The growing steps from 1 to 3 don't mean that your iteration is diverging. Step length isn't the error. The error left after a step is the vertical gap between the blue curve and the sloping grey line.

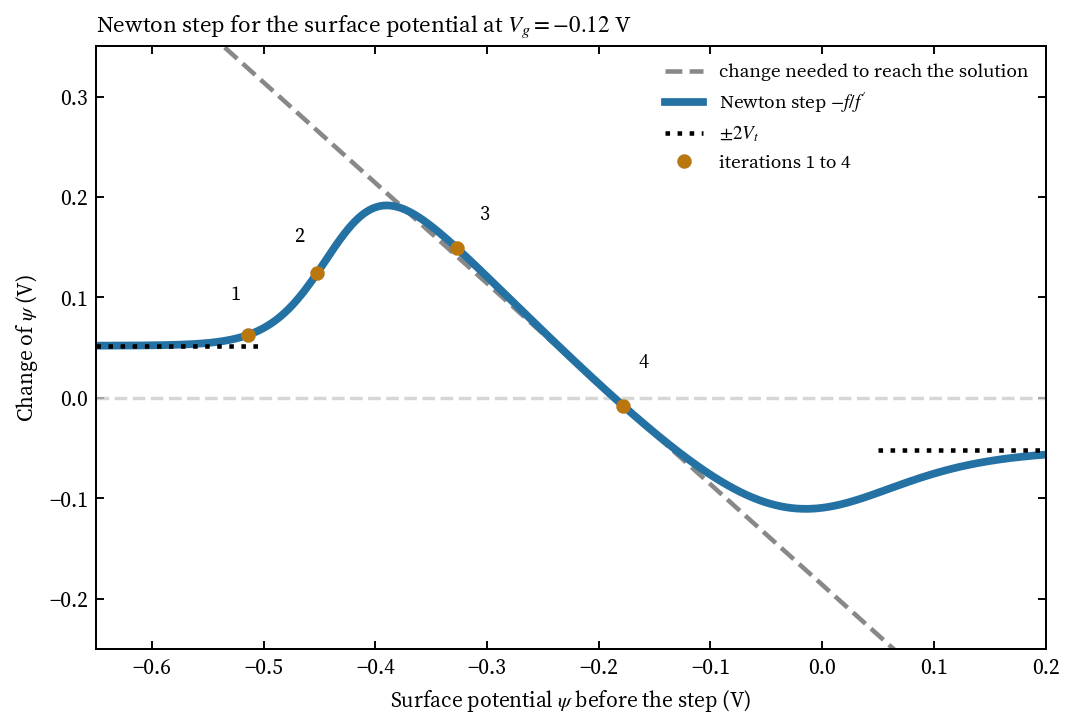

At point 1, the solution is about 0.33 V away and Newton moves only about 0.06 V. Follow the gap through points 2 and 3: it closes while the steps lengthen. Which side of the grey line point 3 lies on also tells you why step 4 reverses direction.

The short first step comes from the exponential charge in your MOS model. Far to the left, the trial surface potential $\psi$ implies strong inversion, and the mismatch $f$ in the gate-voltage equation is dominated by a charge growing as $e^{|\psi|/2V_t}$, with $V_t=k_BT/q$. Dividing $f$ by its slope $f'$ cancels the prefactor and leaves a step of $2V_t$, however large the mismatch. Accumulation gives the same limit on the right, with opposite sign.

So a poor starting value is costly: beginning another 0.5 V further left would add about $0.5/0.052\approx10$ iterations. Limit the initial $\psi$ to just beyond the onset of strong inversion, and don't take a short step by itself as proof of convergence; check $f$ too.

Run time: the run behind this took 0.01 s on one thread of Intel Xeon at 2.3 GHz. The host was shared, so the time is rough.
